\section*{An ion between two metal plates: limits and scaling}

\subsection*{Model and dimensional analysis}

A point ion of charge $q$ is at rest at height $z$ in the vacuum between two infinite, perfectly conducting planes at $0$ and $L$. We use SI units, write $e$ for the elementary charge, and measure energies from that of the same ion in free space. Both plates are at zero electrostatic potential until a voltage is introduced.

From $q$, $\varepsilon_0$, $z$ and $L$ one can form one independent pure number and one energy, so the image energy has the form
\begin{equation}
U=-E_L\,f(x),\qquad x=\frac{z}{L},\qquad E_L=\frac{q^2}{16\pi\varepsilon_0L},
\label{eq:scale}
\end{equation}
where the factor $16\pi$ is a convention. Stretching $z$ and $L$ by a common factor $s$ divides the energy by $s$, the force by $s^2$ and the curvature by $s^3$.

Each further parameter brings one more pure number. For a voltage $V$, a polarisability $\alpha=4\pi\varepsilon_0v$, a hardness $\eta$ (an energy) and a temperature $T$ we take
\begin{equation}
b=\frac{qV}{E_L},\qquad a=\frac{v}{L^3},\qquad
\lambda_\eta=\frac{L}{\ell_\eta},\qquad \lambda_T=\frac{L}{\ell_T},
\end{equation}
with $\ell_\eta=e^2/(8\pi\varepsilon_0\eta)$ and $\ell_T=q^2/(16\pi\varepsilon_0k_BT)$. Widening the gap raises $|b|$ and both $\lambda$ in proportion to $L$ and lowers $a$ as $L^{-3}$.

\subsection*{Image energy and induced charges}

Fourier transform Poisson's equation parallel to the plates. At wave number $k$ the potential at height $z'$ is $(q/\varepsilon_0)g_k$, where $-g_k''+k^2g_k=\delta(z'-z)$ and $g_k$ vanishes on both plates:
\begin{equation}
g_k=\frac{\sinh(kz_<)\,\sinh[k(L-z_>)]}{k\sinh kL}.
\label{eq:green}
\end{equation}
Here $z_<$ and $z_>$ are the smaller and larger of $z$ and $z'$. Set $z'=z$, subtract the free-space value $1/(2k)$ and integrate with weight $k\,dk/(2\pi)$ to obtain the potential that the induced charge produces at the ion. This potential is proportional to $q$, so charging the ion from zero gives $U$ as $q/2$ times its value. With $t=kL$,
\begin{equation}
\begin{aligned}
f(x)&=2\int_0^\infty\left[1-\frac{2\sinh(tx)\sinh[t(1-x)]}{\sinh t}\right]dt\\
&=2\int_0^\infty\frac{e^{-2tx}+e^{-2t(1-x)}-2e^{-2t}}{1-e^{-2t}}\,dt .
\end{aligned}
\end{equation}
Expanding the denominator as a geometric series gives
\begin{equation}
f(x)=\sum_{n=0}^\infty\left[\frac1{n+x}+\frac1{n+1-x}-\frac2{n+1}\right].
\label{eq:series}
\end{equation}
The three terms are the images: charges $-q$ at distances $2(n+x)L$ and $2(n+1-x)L$ from the ion, and two charges $+q$ at distance $2(n+1)L$. The digamma function obeys $\psi(x)+\gamma_E=\sum_{n\ge0}[1/(n+1)-1/(n+x)]$, with $\gamma_E$ Euler's constant, so
\begin{equation}
U=\frac{q^2}{16\pi\varepsilon_0L}\left[2\gamma_E+\psi\!\left(\frac zL\right)+\psi\!\left(1-\frac zL\right)\right].
\label{eq:U}
\end{equation}
The function $f$ is symmetric about $x=1/2$. It is also convex, because
\begin{equation}
f''(x)=2\sum_{n=0}^\infty\left[\frac1{(n+x)^3}+\frac1{(n+1-x)^3}\right]>0 .
\label{eq:convex}
\end{equation}

By Eq.~\eqref{eq:green}, the surface charge on the plate at $0$ has the transform $-q\,\partial g_k/\partial z'|_{z'=0}=-q\sinh[k(L-z)]/\sinh kL$. Its limit $k\to0$ is the total charge on that plate, and reflection gives the other:
\begin{equation}
Q_0=-q\left(1-\frac zL\right),\qquad Q_L=-q\,\frac zL .
\label{eq:Q}
\end{equation}
The two add up to $-q$. Both are linear in $x$ across the whole gap, so they have no crossover: a displacement $dz$ moves a charge $-q\,dz/L$ from the plate at $0$ to the plate at $L$.

\subsection*{Position and gap width}

\textbf{Near a plate.} Take the term $1/x$ out of Eq.~\eqref{eq:series} and pair the rest as $1/(n+x)+1/(n-x)-2/n$ for $n\ge1$. Expansion in $x$, with $\zeta$ the Riemann zeta function, gives
\begin{equation}
f=\frac1x+2\zeta(3)x^2+2\zeta(5)x^4+O(x^6).
\label{eq:near}
\end{equation}
This is also the limit of a wide gap at fixed $z$:
\begin{equation}
U=-\frac{q^2}{16\pi\varepsilon_0z}\left[1+2\zeta(3)\frac{z^3}{L^3}+O\!\left(\frac{z^5}{L^5}\right)\right].
\end{equation}
The far plate thus takes a share of the induced charge of first order in $x$, while its relative effect on the energy is of third order. That effect reaches 1\% at $x=0.160$. The opposite limit, $L\to z$, follows on replacing $z$ by $L-z$.

\textbf{Near the centre.} Put $x=1/2+u$. Using $\psi(1/2)=-\gamma_E-2\ln2$ and $\sum_{n\ge0}(n+1/2)^{-m}=(2^m-1)\zeta(m)$, we find
\begin{equation}
f=4\ln2+14\zeta(3)u^2+62\zeta(5)u^4+O(u^6).
\label{eq:centre}
\end{equation}
The centre is a maximum of the energy, with
\begin{equation}
U=-\frac{q^2\ln2}{4\pi\varepsilon_0L},\qquad
\frac{d^2U}{dz^2}=-\frac{7\zeta(3)\,q^2}{4\pi\varepsilon_0L^3}.
\end{equation}

\textbf{Crossover.} The leading forms $1/x$ and $4\ln2$ meet at $x_c=1/(4\ln2)=0.361$. On $0<x\le1/2$ the function $f$ decreases and $xf$ increases, since every coefficient in Eq.~\eqref{eq:near} is positive. The larger of the two leading forms therefore has its greatest relative shortfall at $x_c$, where it lies 11.3\% below $f$.

\textbf{Adding two single walls.} A force field with one independent image term per plate uses $f_{\rm add}=1/x+1/(1-x)$. The recurrence $\psi(1+x)=\psi(x)+1/x$ gives
\begin{equation}
f_{\rm add}-f=2\gamma_E+\psi(1+x)+\psi(2-x).
\end{equation}
This difference is symmetric and concave, and rises from $1$ at either plate to $4-4\ln2$ at the centre. The additive model overbinds by between $E_L$ and $1.23\,E_L$. At fixed $z$ it assigns the far plate an energy of order $L^{-1}$, where Eq.~\eqref{eq:near} gives $L^{-3}$.

How well do these simple forms reproduce the image energy across the gap? The figure compares them with the exact $f=-U/E_L$, which is the same curve for every $q$ and $L$. The single wall $1/x$ follows $f$ near the plate at $0$ and the constant $4\ln2$ follows it near the centre, both falling 11.3\% short where they cross at $x_c=0.361$, while $f_{\rm add}$ lies above $f$ everywhere by a nearly constant amount, between $1$ and $1.23$.

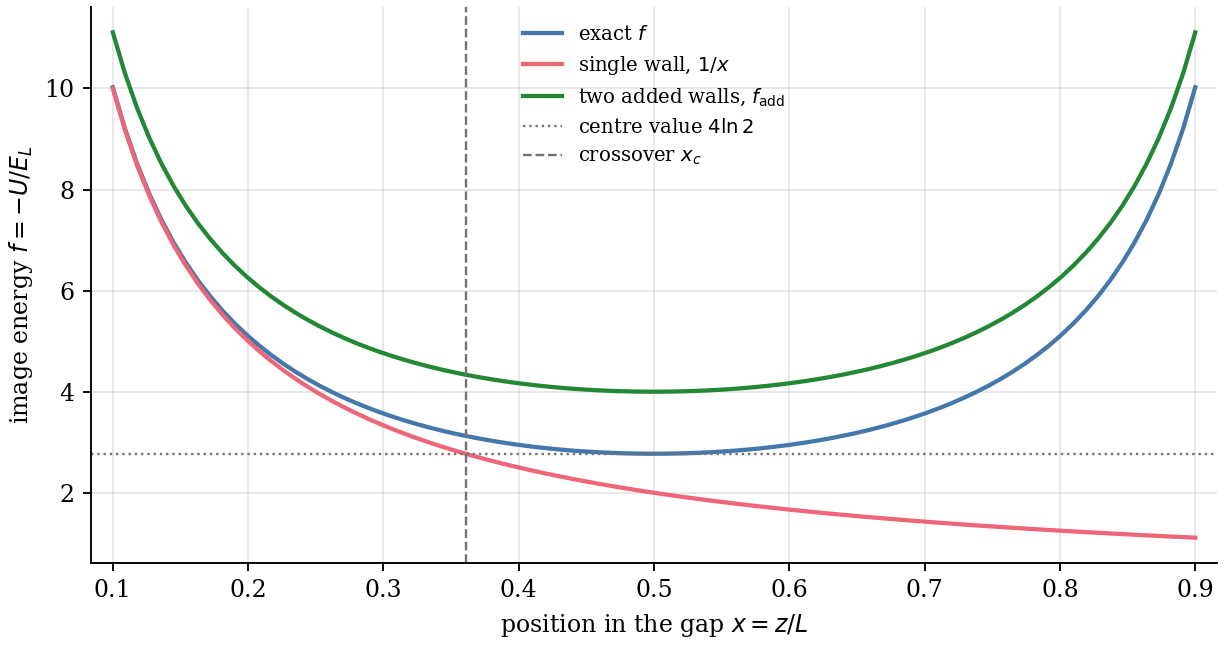

\subsection*{Voltage}

Let $V$ be the electrostatic potential of the plate at $0$ minus that of the plate at $L$, and put the zero of potential at the first plate. By superposition the ion feels an additional uniform field $V/L$, and its potential energy becomes
\begin{equation}
U_V=E_L\,w(x),\qquad w=-f(x)-bx .
\label{eq:bias}
\end{equation}
Since $f'$ increases from $-\infty$ to $+\infty$, $w$ has a single stationary point $x^*$, a maximum, fixed by $f'(x^*)=-b$. We call it the barrier top and write $w^*=w(x^*)$. Reflection gives $x^*(-b)=1-x^*(b)$ and $w^*(-b)=w^*(b)+b$, so it suffices to treat $b>0$.

\textbf{Small $b$.} Equation~\eqref{eq:centre} turns the condition into $28\zeta(3)u+248\zeta(5)u^3+\dots=-b$. Iterating once and inserting the result in $w$,
\begin{equation}
\begin{aligned}
x^*&=\frac12-\frac{b}{28\zeta(3)}+\frac{248\zeta(5)\,b^3}{[28\zeta(3)]^4}+O(b^5),\\
w^*&=-4\ln2-\frac b2+\frac{b^2}{56\zeta(3)}+O(b^4).
\end{aligned}
\label{eq:smallb}
\end{equation}
To first order the barrier top drops by $qV/2$.

\textbf{Large $b$.} Equation~\eqref{eq:near} gives $x^{-2}-4\zeta(3)x+\dots=b$, and hence
\begin{equation}
\begin{aligned}
x^*&=b^{-1/2}\left[1-2\zeta(3)\,b^{-3/2}+O(b^{-5/2})\right],\\
w^*&=-2\sqrt b-\frac{2\zeta(3)}{b}+O(b^{-2}).
\end{aligned}
\label{eq:largeb}
\end{equation}
The leading energy is the Schottky lowering $-\sqrt{q^3V/(4\pi\varepsilon_0L)}$, in which voltage and gap enter through the field $V/L$.

\textbf{Crossover.} The leading positions $1/2$ and $b^{-1/2}$ coincide at $b=4$, that is, at a voltage of magnitude
\begin{equation}
V_c=\frac{|q|}{4\pi\varepsilon_0L}.
\end{equation}
The table compares the numerical solution with the two truncated expansions of $w^*$. At the crossover both are within 2\% of it.

\begin{center}
\begin{tabular}{ccccc}
\hline
$b$ & $x^*$ & $w^*$ & Eq.~\eqref{eq:smallb} & Eq.~\eqref{eq:largeb}\\
\hline
1 & $0.470$ & $-3.258$ & $-3.258$ & $-4.404$\\
4 & $0.392$ & $-4.546$ & $-4.535$ & $-4.601$\\
16 & $0.241$ & $-8.152$ & $-6.970$ & $-8.150$\\
\hline
\end{tabular}
\end{center}

\subsection*{Polarisability}

Give the ion a point dipole $p$ normal to the plates, with internal energy $p^2/(2\alpha)$. The voltage and the images of $q$ act on it with the field $\mathcal E=-q^{-1}dU_V/dz=E_L(f'+b)/(qL)$. Each image also carries a dipole $p$ of the same direction, which at distance $d$ contributes a field $p/(2\pi\varepsilon_0d^3)$. Summing over the image distances and using Eq.~\eqref{eq:convex} gives a reaction field $Kp$, with
\begin{equation}
K=\frac{h(x)}{16\pi\varepsilon_0L^3},\qquad h=2\zeta(3)+\tfrac12f''(x).
\end{equation}
The dipole energy $p^2/(2\alpha)-p\mathcal E-Kp^2/2$ has a minimum when $\alpha K=ah/4<1$. It lies at $p=\alpha\mathcal E/(1-\alpha K)$ and has the value
\begin{equation}
\Delta U=-E_L\,\frac{a\,(f'+b)^2}{8\,(1-ah/4)} .
\label{eq:dipole}
\end{equation}
In the stable region $\Delta U\le0$, with equality at $x^*$. If $x^*$ lies in that region, polarisation leaves the position and height of the barrier top unchanged.

\textbf{Small $a$.} At fixed $x$, $\Delta U$ is linear in $a$ with relative correction $ah/4$. For $L\to\infty$ at zero voltage, $\Delta U/U=v/(8z^3-2v)$, so the dipole term overtakes the charge term at $z=(3v/8)^{1/3}$. Closer in, the minimum is lost at $ah=4$. With $h=x^{-3}+4\zeta(3)+O(x^2)$, this happens at
\begin{equation}
z_p=\left(\frac v4\right)^{1/3}\left[1+\frac{\zeta(3)}{3}a+O(a^{5/3})\right].
\end{equation}

\textbf{Large $a$.} The function $h$ is symmetric and convex, with least value $h(1/2)=16\zeta(3)$. The unstable layers at the two plates merge at $L_p=[4\zeta(3)v]^{1/3}$, and in a narrower gap the dipole energy has no minimum at any position.

\subsection*{Hardness and temperature}

For a variable-charge model, drop the dipole and let $q=Ne$ vary by exchange with a reservoir. Take the energy to be $\chi N+\eta N^2/2+U$, where $\chi$ collects all terms linear in $N$. Because $U$ is quadratic in $N$, the plates reduce the hardness:
\begin{equation}
\eta_{\rm eff}=\eta\left[1-\frac{f(x)}{\lambda_\eta}\right],\qquad N=-\frac{\chi}{\eta_{\rm eff}} .
\end{equation}
This $N$ is a minimum where $f<\lambda_\eta$. For large $\lambda_\eta$ at fixed $x$ and $\chi$, the images raise the magnitude of the charge by the fraction $f/\lambda_\eta$ to first order.

For a fixed charge at temperature $T$, we have $|U|/(k_BT)=f/\lambda_T$, so the image energy is weaker than $k_BT$ where $f<\lambda_T$. Both boundaries are therefore roots of one equation, $f(x)=\lambda$.

For $\lambda<4\ln2$ there is no root: the variable charge is unstable, or the image energy exceeds $k_BT$, across the whole gap. The crossover gaps are $L_\eta=4\ell_\eta\ln2$ and $L_T=4\ell_T\ln2$. Above them, $f<\lambda$ holds in a window $x_\lambda<x<1-x_\lambda$. Inverting Eq.~\eqref{eq:centre} for small $\delta=\lambda-4\ln2$, and Eq.~\eqref{eq:near} for large $\lambda$, gives
\begin{equation}
\begin{aligned}
\frac12-x_\lambda&=\sqrt{\frac{\delta}{14\zeta(3)}}\left[1-\frac{31\zeta(5)\,\delta}{[14\zeta(3)]^2}+O(\delta^2)\right],\\
x_\lambda&=\frac1\lambda\left[1+\frac{2\zeta(3)}{\lambda^3}+O(\lambda^{-5})\right].
\end{aligned}
\end{equation}
The window opens as a square root, and in a wide gap its edges settle at a distance $\ell_\eta$ or $\ell_T$ from each plate.

\subsection*{Numbers for an STM gap between W and Au}

We model the vacuum gap of a scanning tunnelling microscope (STM) by an Au(111) plane at $0$ and a flat tungsten tip at $L$, with an ion of charge $q=+e$. The Au(111) work function is $\Phi_{\rm Au}=5.33$~eV (compiled value, Patra 2017). We assume a tip work function $\Phi_{\rm tip}=4.5$~eV, a polarisability volume $v=0.002$~nm$^3$ and a hardness $\eta=6$~eV. Results that rest on these three parameters belong to the model.

The vacuum level at each surface lies one work function above that electrode's Fermi level and equals $-e$ times the electrostatic potential, up to a common constant. A sample bias $V_s$ lowers the Fermi level of Au by $eV_s$ relative to the tip, so
\begin{equation}
V=V_s-\frac{\Phi_{\rm Au}-\Phi_{\rm tip}}{e}.
\end{equation}
The field-free case of Eq.~\eqref{eq:U} requires $V_s=0.83$~V.

Take that case with $L=1$~nm and $z=0.3$~nm. The image energy is $-1.28$~eV, against $-1.20$~eV for the Au plane alone and $-1.71$~eV for two added walls. The induced charges are $-0.70\,e$ on Au and $-0.30\,e$ on the tip. Polarisation adds $-8.15$~meV, while a variable charge at the same point has $\eta_{\rm eff}=3.43$~eV.

At $V_s=0$ the contact potential makes $b$ negative and moves the barrier top towards the tip. The next table gives the field-free scales, followed by $b$ and the barrier top at $V_s=0$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$L$ (nm) & $E_L$ (eV) & $U(L/2)$ (eV) & $V_c$ (V) & $b$ & $x^*$ & $E_Lw^*$ (eV)\\
\hline
0.5 & $0.720$ & $-2.00$ & $2.88$ & $-1.15$ & $0.534$ & $-1.57$\\
1 & $0.360$ & $-0.998$ & $1.44$ & $-2.31$ & $0.566$ & $-0.555$\\
2 & $0.180$ & $-0.499$ & $0.720$ & $-4.61$ & $0.622$ & $-0.0306$\\
5 & $0.0720$ & $-0.200$ & $0.288$ & $-11.5$ & $0.723$ & $0.326$\\
\hline
\end{tabular}
\end{center}

The contact potential alone reaches $|b|=4$ at $L=1.73$~nm, so the first two rows lie on the small-voltage side of the crossover and the last two on the Schottky side.

The other crossover gaps are $L_p=0.213$~nm, $L_\eta=0.333$~nm and, at 300~K, $L_T=38.6$~nm. The 1~nm gap is wider than the first two and narrower than the third. Its image energy exceeds $k_BT$ in magnitude at every position. The dipole is stable farther than 0.0794~nm from both plates and the variable charge farther than 0.121~nm, so on approach to a plate the variable-charge model loses its minimum first.

\subsection*{Scaling to an oxide-filled gap}

Filling the gap with a uniform linear dielectric replaces $\varepsilon_0$ by $\varepsilon_r\varepsilon_0$ in Poisson's equation. For a fixed point charge, with energies measured from the unbounded dielectric, $E_L$ and $V_c$ are divided by $\varepsilon_r$, while $f$ and the plate charges of Eq.~\eqref{eq:Q} are unchanged. For a model memory oxide with assumed $\varepsilon_r=20$, an assumed thickness of 5~nm and a defect of charge $2e$, the image energy at the centre is $-39.9$~meV and the Schottky regime begins at $V_c=28.8$~mV.